# Flat-band noise from uniformly distributed gate-oxide traps

An electron that tunnels between the channel and an oxide trap shifts the flat-band voltage. The spectra of all traps add to a $1/f$ law, multiplied by an electrostatic factor for the depth of the trapped charge. The derivation gives both.

## 1. Conventions and premises

**Geometry.** The gate has width $W$, length $L$ and area $A=WL$. The oxide has thickness $t$, uniform permittivity $\varepsilon$ and capacitance per area $C_{ox}=\varepsilon/t$. Depth $x$ runs from the channel interface, $x=0$, to the gate, $x=t$.

**Signs and spectra.** The elementary charge is $q>0$; an electron carries $-q$. Frequency is $f$, and $\omega=2\pi f$. Spectral densities are one-sided: the integral of $S(f)$ over $0<f<\infty$ is the variance.

**Premises.**

1. Traps fill the layer $0\le x\le d$, with $d\le t$. Their density $N$ per volume and energy is independent of depth and energy.
2. Each trap is one non-degenerate level that holds 0 or 1 electron. Different traps fluctuate independently.
3. The channel is an electron reservoir at temperature $T$ with one Fermi level $E_F$.
4. Exchange is elastic tunnelling between trap and channel. Exchange with the gate is left out.
5. The tunnel barrier has constant height $\phi$ along the path, and one decay constant $\kappa$ serves all contributing states. The tunnelling rate at fixed depth is independent of energy.
6. The flat-band voltage $V_{fb}$ is the average over the gate area, with no lateral field through the rim of that area.

An oxide field shifts the trap levels by an amount that depends on depth. Since $N$ is the same at every energy, this shift leaves the density of levels near $E_F$ unchanged.

## 2. Voltage step of one trapped electron

Average Poisson's equation over the gate area. By premise 6 the lateral terms vanish, and a charge at depth $x$ acts as a sheet of charge density $\sigma$.

At flat band the semiconductor carries no charge and its surface field is zero. Gauss's law then gives the change in oxide field caused by the sheet, counted positive towards the gate:

$$
\delta\mathcal E(x')=\begin{cases}0, & x'<x\\ \sigma/\varepsilon, & x'>x.\end{cases}
\tag{1}
$$

The gate potential relative to the semiconductor must change by minus the integral of this field:

$$
\delta V_{fb}=-\int_x^t\frac{\sigma}{\varepsilon}\,dx'
=-\frac{\sigma}{C_{ox}}\left(1-\frac{x}{t}\right).
\tag{2}
$$

One captured electron has $\sigma=-q/A$. Its step is

$$
v(x)=\frac{q}{AC_{ox}}\left(1-\frac{x}{t}\right).
\tag{3}
$$

Capture raises $V_{fb}$. The step is largest for a trap at the channel interface and falls to zero at the gate.

With occupation numbers $n_j(s)$ at time $s$, superposition gives

$$
V_{fb}(s)=\text{constant}+\sum_j v(x_j)\,n_j(s).
\tag{4}
$$

## 3. Tunnelling rate and depth

Inside the barrier the envelope $\psi$ of a channel state obeys

$$
\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}=\phi\,\psi,
\tag{5}
$$

where $m$ is the effective mass in the oxide. The decaying solution is

$$
\psi(x)=\psi(0)e^{-\kappa x},\qquad
\kappa=\frac{\sqrt{2m\phi}}{\hbar}.
\tag{6}
$$

Take traps of identical shape, so that the tunnelling matrix element $M_i$ to channel state $i$ is proportional to the envelope at the trap. Fermi's golden rule defines the rate

$$
\Gamma=\frac{2\pi}{\hbar}\sum_i |M_i|^2\,\delta(E_i-E),
\tag{7}
$$

with trap energy $E$. The square of the matrix element contributes $e^{-2\kappa x}$. Hence

$$
\Gamma(x)=\frac1{\tau(x)},\qquad
\tau(x)=\tau_0e^{x/\lambda},\qquad
\lambda=\frac1{2\kappa}.
\tag{8}
$$

The prefactor $\tau_0$ is the exchange time at the interface. The factor 2 in $\lambda$ comes from squaring the amplitude.

Capture needs a filled channel state at the trap energy; emission needs an empty one. With

$$
F(E)=\frac1{e^{(E-E_F)/k_BT}+1},
\tag{9}
$$

the two rates are

$$
\text{capture: }\Gamma F,\qquad \text{emission: }\Gamma(1-F).
\tag{10}
$$

Their sum is $\Gamma$. The relaxation time is therefore $\tau(x)$ for every trap energy, although the separate rates depend on energy.

## 4. Spectrum of one trap

Let $P(s)$ be the probability that a trap is filled at time $s$. From (10),

$$
\frac{dP}{ds}=\Gamma F(1-P)-\Gamma(1-F)P=\Gamma(F-P).
\tag{11}
$$

The stationary value is $P=F$. A trap known to be filled at $s=0$ has

$$
P(s)=F+(1-F)e^{-s/\tau}.
\tag{12}
$$

The product $n(0)n(s)$ equals 1 when the trap is filled at both times and 0 otherwise. Its mean is $F$ times (12). Subtracting $F^2$ leaves the autocovariance

$$
K(s)=F(1-F)e^{-|s|/\tau}.
\tag{13}
$$

By the Wiener–Khinchin theorem for a stationary process, in the one-sided convention,

$$
S_n(f)=4\int_0^\infty K(s)\cos\omega s\,ds
=4F(1-F)\frac{\tau}{1+\omega^2\tau^2}.
\tag{14}
$$

Normalisation check: $\int_0^\infty 4\tau\,df/(1+4\pi^2f^2\tau^2)=1$. The integrated spectrum is $F(1-F)$, the variance of a variable that is 1 with probability $F$ and 0 otherwise.

## 5. Sum over energy and depth

Independent traps have no cross-spectra, so their spectra add with weight $v^2$. The mean number of traps in $dx\,dE$ is $NA\,dx\,dE$. Averaged over trap placements,

$$
S_{V_{fb}}(f)=\int_0^d dx\int_{-\infty}^{\infty}dE\;NA\,v(x)^2\,
4F(1-F)\frac{\tau(x)}{1+\omega^2\tau(x)^2}.
\tag{15}
$$

Differentiation of (9) gives $F(1-F)=-k_BT\,dF/dE$. Thus

$$
\int_{-\infty}^{\infty}F(1-F)\,dE
=k_BT\,[F(-\infty)-F(\infty)]=k_BT.
\tag{16}
$$

A level far below $E_F$ stays filled and one far above stays empty. Equation (16) replaces the energy distribution by an effective width $k_BT$.

Insert (3) and (16) into (15). One factor $A$ from the trap number cancels one of the two in $v^2$:

$$
S_{V_{fb}}(f)=\frac{4q^2k_BTN}{AC_{ox}^2}
\int_0^d\left(1-\frac{x}{t}\right)^2
\frac{\tau(x)}{1+\omega^2\tau(x)^2}\,dx.
\tag{17}
$$

## 6. The depth integral

Define the depth $x_f$ at which $\omega\tau=1$:

$$
x_f=\lambda\ln\frac{1}{2\pi f\tau_0}.
\tag{18}
$$

Put $x=x_f+\lambda y$. Then $\omega\tau=e^y$ and

$$
\frac{\tau}{1+\omega^2\tau^2}
=\frac1\omega\frac{e^y}{1+e^{2y}}
=\frac{1}{2\omega\cosh y}.
\tag{19}
$$

At fixed frequency this kernel peaks at $x_f$ and decays on both sides over the length $\lambda$. The frequency thus selects a depth.

The corner frequencies of the shallowest and deepest traps are

$$
f_s=\frac1{2\pi\tau_0},\qquad
f_d=\frac1{2\pi\tau(d)}=f_se^{-d/\lambda}.
\tag{20}
$$

The depth limits become $y=-\ln(f_s/f)$ and $y=\ln(f/f_d)$. With the abbreviations

$$
a=1-\frac{x_f}{t},\qquad b=\frac{\lambda}{t},
\tag{21}
$$

and $4\lambda/(2\omega)=\lambda/(\pi f)$, equation (17) reads

$$
S_{V_{fb}}(f)=\frac{q^2k_BTN\lambda}{WLC_{ox}^2f}\;G(f),\qquad
G(f)=\frac1\pi\int_{-\ln(f_s/f)}^{\ln(f/f_d)}\frac{(a-by)^2}{\cosh y}\,dy.
\tag{22}
$$

## 7. Between the corner frequencies

For $f_d\ll f\ll f_s$ both limits lie far from the peak. Extend them to $\mp\infty$. The required integrals are

$$
\int_{-\infty}^{\infty}\frac{dy}{\cosh y}=\pi,\qquad
\int_{-\infty}^{\infty}\frac{y\,dy}{\cosh y}=0,\qquad
\int_{-\infty}^{\infty}\frac{y^2dy}{\cosh y}=\frac{\pi^3}{4}.
\tag{23}
$$

The first follows from the antiderivative $2\arctan e^y$, the second from parity. For the third, expand $1/\cosh y=2\sum_{k\ge0}(-1)^ke^{-(2k+1)y}$ for $y>0$. Integration over both half-lines gives $8\sum_{k\ge0}(-1)^k/(2k+1)^3$, and the sum is $\pi^3/32$.

Expanding $(a-by)^2$ and applying (23) gives the result:

$$
\boxed{S_{V_{fb}}(f)=\frac{q^2k_BTN\lambda}{WLC_{ox}^2f}\;g(f),\qquad
g(f)=\left(1-\frac{x_f}{t}\right)^2+\left(\frac{\pi\lambda}{2t}\right)^2}
\tag{24}
$$

The first term of $g$ is the squared lever arm at the selected depth. The second comes from the spread of contributing depths around it.

**Error from the limits.** Extending the limits adds two positive tails. Use $1/\cosh y\le2e^{-|y|}$ and measure the distance $z$ outward from each limit. The weight is $(1+bz)^2$ beyond the channel end and $(a_d-bz)^2$ beyond the deep end, with $a_d=1-d/t$. Integration against $e^{-z}$ yields

$$
0\le g-G\le\frac2\pi\left[
\frac{f}{f_s}(1+2b+2b^2)
+\frac{f_d}{f}(a_d^2-2a_db+2b^2)\right].
\tag{25}
$$

Both terms vanish as the frequency moves far inside the window.

## 8. Consequences

**Charge close to the interface.** If $x_f/t\to0$ and $\lambda/t\to0$, then $g\to1$ and

$$
S_{V_{fb}}(f)\to S_0(f)=\frac{q^2k_BTN\lambda}{WLC_{ox}^2f}.
\tag{26}
$$

This is the simple $1/f$ law. It assigns each trapped electron the full step $q/(AC_{ox})$.

**Effective number of traps.** Define $n_\lambda=WLNk_BT\lambda$, the number of traps in a layer of thickness $\lambda$ and an energy width $k_BT$. Then

$$
fS_0=\left(\frac{q}{AC_{ox}}\right)^2n_\lambda.
\tag{27}
$$

At fixed $N$ the step squared scales as $1/A^2$ and the trap number as $A$. The noise therefore scales as $1/A$.

**Slope.** Equation (18) gives $dx_f/d\ln f=-\lambda$, so $dg/d\ln f=2ab$. The local exponent of (24) is

$$
\gamma=-\frac{d\ln S_{V_{fb}}}{d\ln f}
=1-\frac{2ab}{a^2+(\pi b/2)^2}.
\tag{28}
$$

For $x_f<t$ one has $a>0$ and $\gamma<1$. Lower frequencies select deeper traps, whose voltage steps are smaller. This flattens the spectrum relative to $1/f$.

**Outside the window.** Set the lever arm to 1. The integral in (22) then has the closed form

$$
G(f)=\frac2\pi\left[\arctan\frac f{f_d}-\arctan\frac f{f_s}\right].
\tag{29}
$$

For $f\ll f_d$ the bracket tends to $f(1/f_d-1/f_s)$, and the spectrum becomes constant. For $f\gg f_s$ it tends to $(f_s-f_d)/f$, and the spectrum falls as $1/f^2$. The two corner frequencies thus bound the $1/f$ range.

## 9. Illustration: an Al₂O₃-gated InGaAs transistor

Consider a model transistor at 300 K with gate width 10 µm, gate length 1 µm and oxide thickness 10 nm. The noise is evaluated at 10 Hz.

The following parameters are assumed:

| Parameter | Assumed value |
|---|---|
| relative permittivity of the oxide | 9 |
| trap density $N$ | 5 × 10¹⁹ cm⁻³ eV⁻¹ |
| depth $d$ of the trap layer | 4 nm |
| barrier height $\phi$ | 2 eV |
| oxide effective mass | 0.25 electron masses |
| interface exchange time $\tau_0$ | 10⁻¹⁰ s |

The results below belong to this model.

**Capacitance and step.** The oxide capacitance is $C_{ox}=$ 0.797 µF/cm². One electron trapped at the channel interface shifts the flat-band voltage by 2.01 × 10⁻⁶ V.

**Tunnelling.** Equation (6) gives $\kappa=$ 3.62 nm⁻¹, and hence $\lambda=$ 0.138 nm. The corner frequencies are $f_d=$ 4.13 × 10⁻⁴ Hz and $f_s=$ 1.59 × 10⁹ Hz. The chosen frequency lies between them.

**Depth selected.** Equation (18) gives $x_f=$ 2.61 nm. A tenfold decrease of frequency moves this depth by $\lambda\ln10=$ 0.318 nm towards the gate.

**Gate exchange.** Suppose the gate had the same $\kappa$ and $\tau_0$ as the channel. The ratio of gate to channel tunnelling rates at depth $x$ would be $e^{-(t-2x)/\lambda}$. Its largest value in the trap layer, at $x=d$, is 5.1 × 10⁻⁷. This supports premise 4 for the model.

**Noise.** The effective number of traps is $n_\lambda=$ 1780. The steps combine as follows:

| Quantity | Value |
|---|---|
| $S_0$, full step for every trap, from (26) | 7.21 × 10⁻¹⁰ V²/Hz |
| depth factor $g$ | 0.547 |
| $S_{V_{fb}}$ from (24) | 3.95 × 10⁻¹⁰ V²/Hz |
| $S_{V_{fb}}$ from numerical integration of (17) | 3.95 × 10⁻¹⁰ V²/Hz |
| local exponent $\gamma$ | 0.963 |

By (25), extending the limits changes the depth factor by at most 9.0 × 10⁻⁶. The flat-band noise of the model transistor at 10 Hz is therefore **3.95 × 10⁻¹⁰ V²/Hz**.

Well inside the window between $f_d$ and $f_s$, the depth factor $g$ of (24) coincides with the integral $G$ of (22), and both rise with frequency; outside the window $G$ drops towards zero, while $g$ does not follow it. The curves show both factors against frequency for the model transistor, with $t=$ 10 nm, $d=$ 4 nm, $\lambda=$ 0.138 nm and $\tau_0=$ 10⁻¹⁰ s held fixed. The horizontal line is the simple $1/f$ law (26), which gives every trap the full step.

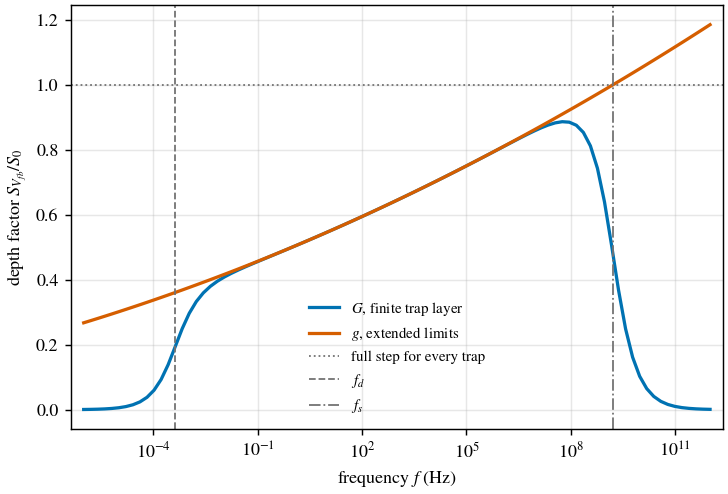

